# Solution key: Rice–Mele parameters from the projected position operator

## Problem

An infinite Rice–Mele chain is a model one-dimensional semiconductor with lattice constant $a$ and two orbitals per cell. In cell $n$, orbital A sits at $x=na$ and orbital B at $x=na+a/2$. The Hamiltonian is

$$H=\sum_n\big[v\,|n,A\rangle\langle n,B|+w\,|n{+}1,A\rangle\langle n,B|+\text{h.c.}\big]+\Delta\sum_n\big[|n,A\rangle\langle n,A|-|n,B\rangle\langle n,B|\big].$$

The position operator $x$ is diagonal in these orbitals. Changing the sign of basis orbitals leaves $x$ and the spectrum unchanged and can make both hoppings positive, so $v,w>0$ is taken as a convention. The sign of $\Delta$ and the order of $v$ and $w$ are unknown. $P$ projects on the lower band and $Q=1-P$.

The following data were made for this exercise and rounded as calculated data are. The uncertainties are independent standard uncertainties, and $a=$ 0.600 nm is taken as free of error.

| Quantity | Value | Uncertainty |
|---|---|---|
| Largest direct gap $G_0$ | 3.01 eV | 0.01 eV |
| Smallest direct gap $G_\pi$ | 1.06 eV | 0.01 eV |
| Eigenvalue $X$ of $PxP$ between 0 and $a$ | 0.237 nm | 0.002 nm |
| Spread $\Omega=\langle x^2\rangle-\langle x\rangle^2$ of its eigenstate | 0.0313 nm² | 0.0002 nm² |

1. Find the spectrum and eigenstates of $PxP$, and show that the eigenstates are Wannier functions of minimal spread. State what changes in two dimensions.
2. Express $\Omega$ through the parameters of the chain.
3. Infer $|\Delta|$ and the two hopping magnitudes.
4. Use $X$ to fix the sign of $\Delta$ and the order of the hoppings.
5. Propagate the data errors, and test the result against the value of $X$.

## Part 1. Eigenstates of $PxP$

Write the lower-band Bloch states as

$$|\psi_k\rangle=\sum_{n,j}e^{ik(na+\tau_j)}u_j(k)\,|n,j\rangle,\qquad \tau_A=0,\quad \tau_B=a/2,$$

with $\langle u|u\rangle=1$ and a smooth gauge in which $\psi_{k+2\pi/a}=\psi_k$. A state in the band is

$$|f\rangle=\frac{a}{2\pi}\int_0^{2\pi/a}dk\,f(k)\,|\psi_k\rangle,$$

with $f$ periodic. The operator $x$ multiplies each term by $na+\tau_j$, which equals $-i\partial_k$ acting on the exponential. Integration by parts moves the derivative to $fu_j$, and the boundary term vanishes by periodicity. Thus $x$ turns the vector $fu$ into $i\partial_k(fu)$. Projection on $u$ gives

$$PxP:\quad f\mapsto\big(i\partial_k+A(k)\big)f,\qquad A=i\langle u|\partial_k u\rangle .$$

The equation $(i\partial_k+A)f=Xf$ has the solution

$$f(k)=\exp\Big[-iXk+i\int_0^kA(k')\,dk'\Big].$$

Periodicity of $f$ requires $2\pi X/a-\gamma=2\pi n$ with $\gamma=\int_0^{2\pi/a}A\,dk$. Hence

$$X_n=a\Big(n+\frac{\gamma}{2\pi}\Big),\qquad n\in\mathbb Z .$$

Each eigenfunction has $|f|=1$, and successive ones differ by a factor $e^{-ika}$, which is a translation by one cell. They are therefore Wannier functions of the band.

For any Wannier function $W$ of this band, $|f|=1$. Splitting $xW$ into its parts inside and outside the band gives

$$\Omega=\underbrace{\|(PxP-\langle x\rangle)W\|^2}_{\tilde\Omega}+\underbrace{\|QxW\|^2}_{\Omega_I}.$$

The outside part of $i\partial_k(fu)$ is $if\,(\partial_ku-u\langle u|\partial_ku\rangle)$, so

$$\Omega_I=\frac{a}{2\pi}\int_0^{2\pi/a}g\,dk,\qquad g=\langle\partial_ku|\partial_ku\rangle-|\langle u|\partial_ku\rangle|^2 .$$

This does not depend on the phase of $f$. Since $\tilde\Omega\ge0$, and $\tilde\Omega=0$ for an eigenstate of $PxP$, the eigenstates have the smallest spread among the Wannier functions of the band. The tabulated $\Omega$ is therefore $\Omega_I$.

**Two dimensions.** For a single band with a smooth local gauge, the same steps give $PxP=i\partial_{k_x}+A_x$ and $PyP=i\partial_{k_y}+A_y$. Their commutator is

$$[PxP,PyP]=i\big(\partial_{k_x}A_y-\partial_{k_y}A_x\big)=iF,$$

with $F$ the Berry curvature in this sign convention. A common eigenstate must satisfy $Ff=0$. A Wannier function has $|f|=1$, so it can be a common eigenstate only if $F=0$ at every $k$. In the chain there is a single position operator and this condition does not arise.

## Part 2. The spread in closed form

Let $\theta=ka$, and let $\langle\cdot\rangle_\theta$ denote the average over $0\le\theta<2\pi$. In the basis of the $u_j$, the Bloch Hamiltonian is $\mathbf d\cdot\boldsymbol\sigma$ with

$$\mathbf d=\big((v+w)\cos\tfrac\theta2,\;(w-v)\sin\tfrac\theta2,\;\Delta\big).$$

The energies are $\pm E$, where

$$E^2=\Delta^2+v^2+w^2+2vw\cos\theta .$$

Since $vw>0$, the direct gap $2E$ is largest at $\theta=0$ and smallest at $\theta=\pi$:

$$E_0^2=\tfrac14G_0^2=\Delta^2+(v+w)^2,\qquad E_\pi^2=\tfrac14G_\pi^2=\Delta^2+(v-w)^2 .$$

For a two-level band with $\hat{\mathbf n}=\mathbf d/E$, the projector $\tfrac12(1-\hat{\mathbf n}\cdot\boldsymbol\sigma)$ gives $g=\tfrac14|\partial_k\hat{\mathbf n}|^2$. Set $S=v^2+w^2$, $p=2vw$ and $M=\Delta^2+S$. Then

$$g=\frac{a^2}{16}\left[\frac{S-p\cos\theta}{M+p\cos\theta}-\frac{p^2\sin^2\theta}{(M+p\cos\theta)^2}\right].$$

The standard average is

$$\Big\langle\frac1{M+p\cos\theta}\Big\rangle_\theta=\frac1{\sqrt{M^2-p^2}}=\frac1{E_0E_\pi}.$$

The first term in the bracket averages to $-1+(S+M)/(E_0E_\pi)$. Integration by parts gives $-1+M/(E_0E_\pi)$ for the fraction that is subtracted. The difference leaves

$$\boxed{\;\Omega_I=\frac{a^2}{16}\,\frac{v^2+w^2}{E_0E_\pi}\;}$$

## Part 3. Inversion for the magnitudes

Define the dimensionless datum $s=16\,\Omega/a^2=$ 1.391. Part 2 gives $v^2+w^2=sE_0E_\pi$, and the gaps give $4vw=E_0^2-E_\pi^2$. Therefore

$$\Delta^2=\tfrac12(E_0^2+E_\pi^2)-sE_0E_\pi,$$

$$(v\pm w)^2=sE_0E_\pi\pm\tfrac12(E_0^2-E_\pi^2).$$

All three squares must be positive for a chain with $\Delta\ne0$ and $v\ne w$. With $E_0=$ 1.505 eV and $E_\pi=$ 0.530 eV, the data give

- $\Delta^2=$ 0.163 eV²,
- $(v+w)^2=$ 2.10 eV²,
- $(v-w)^2=$ 0.118 eV².

Thus $|\Delta|=$ 0.404 eV. The larger hopping is 0.896 eV and the smaller is 0.553 eV. The gaps and the spread do not change under $\Delta\to-\Delta$ or $v\leftrightarrow w$, so four candidates remain.

## Part 4. The eigenvalue fixes the signs

Let $h=v+we^{-i\theta}$. The lower-band eigenvector can be chosen with $u_B=e^{-i\theta/2}c_B$, $c_B>0$, and $u_A=-h\,c_B/(E+\Delta)$. For $v\ne w$ this choice is smooth and gives periodic Bloch states. The weights are

$$|u_A|^2=\frac{E-\Delta}{2E},\qquad |u_B|^2=\frac{E+\Delta}{2E}.$$

With $\varphi=\arg(v+we^{i\theta})$, the connection is

$$\frac{A}{a}=|u_A|^2\,\frac{d\varphi}{d\theta}+\frac{|u_B|^2}{2},\qquad \frac{d\varphi}{d\theta}=\frac12+\frac{w^2-v^2}{2|h|^2}.$$

Because $|h|^2=E^2-\Delta^2$, the average of $A$ over the zone gives

$$\frac Xa=\frac12-\frac{v^2-w^2}{4}\,L(\Delta)\pmod 1,\qquad L(\Delta)=\Big\langle\frac{1}{E(E+\Delta)}\Big\rangle_\theta .$$

The sum of the averages for opposite signs of $\Delta$ is elementary:

$$L(\Delta)+L(-\Delta)=2\Big\langle\frac1{|h|^2}\Big\rangle_\theta=\frac{2}{|v^2-w^2|}.$$

Both averages are positive, and the one with positive argument is the smaller. Hence $0<L(|\Delta|)<1/|v^2-w^2|<L(-|\Delta|)<2/|v^2-w^2|$. Each sign choice thus places $X$ in its own quarter of the cell. The last column uses the magnitudes from Part 3.

| Order | Sign of $\Delta$ | Allowed range of $X$ | Predicted $X$ (nm) |
|---|---|---|---|
| $v>w$ | $-$ | $0$ to $a/4$ | 0.061 |
| $v>w$ | $+$ | $a/4$ to $a/2$ | 0.239 |
| $v<w$ | $+$ | $a/2$ to $3a/4$ | 0.361 |
| $v<w$ | $-$ | $3a/4$ to $a$ | 0.539 |

The given eigenvalue, 0.237 nm, lies between $a/4=$ 0.150 nm and $a/2=$ 0.300 nm. It is more than ten of its standard uncertainties from either boundary. Therefore $v>w$ and $\Delta>0$.

The order $v>w$ is compared with $v<w$ in the plot of $X$ against $\Delta$, with the hopping magnitudes held at 0.896 eV and 0.553 eV and $a=$ 0.600 nm. For $v>w$ the eigenvalue rises with $\Delta$ and stays below $a/2$, while for $v<w$ it falls and stays above $a/2$. The given $X$ meets only the curve for $v>w$, at a positive $\Delta$ close to the magnitude from Part 3.

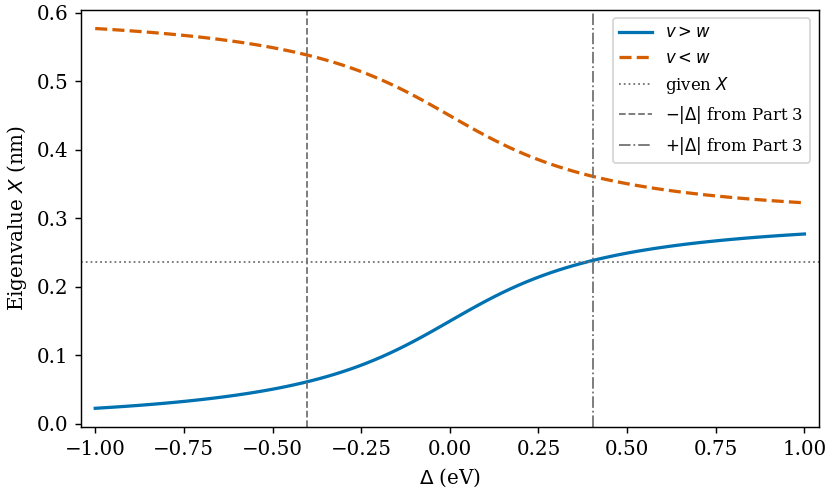

## Part 5. Errors and consistency

**Differentials.** The formulas of Part 3 give

$$2\Delta\,\delta\Delta=(E_0-sE_\pi)\,\delta E_0+(E_\pi-sE_0)\,\delta E_\pi-E_0E_\pi\,\delta s .$$

Let $r=v+w$ and $t=v-w$. Then

$$2r\,\delta r=(E_0+sE_\pi)\,\delta E_0+(sE_0-E_\pi)\,\delta E_\pi+E_0E_\pi\,\delta s,$$

$$2t\,\delta t=(sE_\pi-E_0)\,\delta E_0+(sE_0+E_\pi)\,\delta E_\pi+E_0E_\pi\,\delta s .$$

The hopping errors follow from $\delta v=\tfrac12(\delta r+\delta t)$ and $\delta w=\tfrac12(\delta r-\delta t)$. The errors of $r$ and $t$ share the same data, so they must be combined with their signs before squaring.

**Contributions.** Each half-gap has uncertainty 0.00500 eV, and $s$ has uncertainty $16u_\Omega/a^2=$ 0.00889, where $u_\Omega$ is the uncertainty of $\Omega$. Raising one datum by its uncertainty changes the parameters, to first order, by the following amounts in meV.

| Datum raised | $\delta\Delta$ | $\delta v$ | $\delta w$ |
|---|---|---|---|
| $G_0$ | 4.7 | -0.9 | 4.7 |
| $G_\pi$ | -9.7 | 10.9 | -8.2 |
| $\Omega$ | -8.8 | 6.4 | -3.9 |
| Root of summed squares | 13.9 | 12.7 | 10.3 |

The smallest gap makes the largest contribution to the error of each parameter.

**Test with the fourth datum.** Part 4 used only the quarter of the cell in which $X$ lies. Its value within that quarter is an independent test. The inferred parameters predict $X=$ 0.2387 nm. Repeating the inversion and the average $L$ with $G_0$, $G_\pi$ and $\Omega$ raised one at a time, and adding the three changes in quadrature, gives this prediction an uncertainty of 0.0044 nm. The difference from the datum is 0.0017 nm. This is below the combined uncertainty of 0.0049 nm, so the four data are consistent with one Rice–Mele chain.

**Check by diagonalisation.** Take an open chain of 20 cells with the inferred parameters, starting on an A site at $x=0$ and ending on a B site. Build $P$ from its negative-energy eigenstates. In cell $n=10$, the eigenvalue of $PxP$ less $10a$ is 0.2387 nm, which reproduces the predicted $X$.

The operator $PxQxP$ is translation invariant in the infinite chain, and its diagonal element in each Wannier function is $\Omega_I$. Its trace over one cell is therefore $\Omega_I$. In cell 10 of the open chain this trace is 0.0313 nm², in agreement with the spread used in the inversion.

## Result

| Parameter | Inferred value (eV) | Standard uncertainty (eV) |
|---|---|---|
| $v$, hopping within the cell | 0.896 | 0.013 |
| $w$, hopping between cells | 0.553 | 0.010 |
| $\Delta$, energy of A above the mean | 0.404 | 0.014 |

These values hold for the stated orbital positions, a diagonal position operator, positive hoppings by convention, and first-order propagation of independent errors.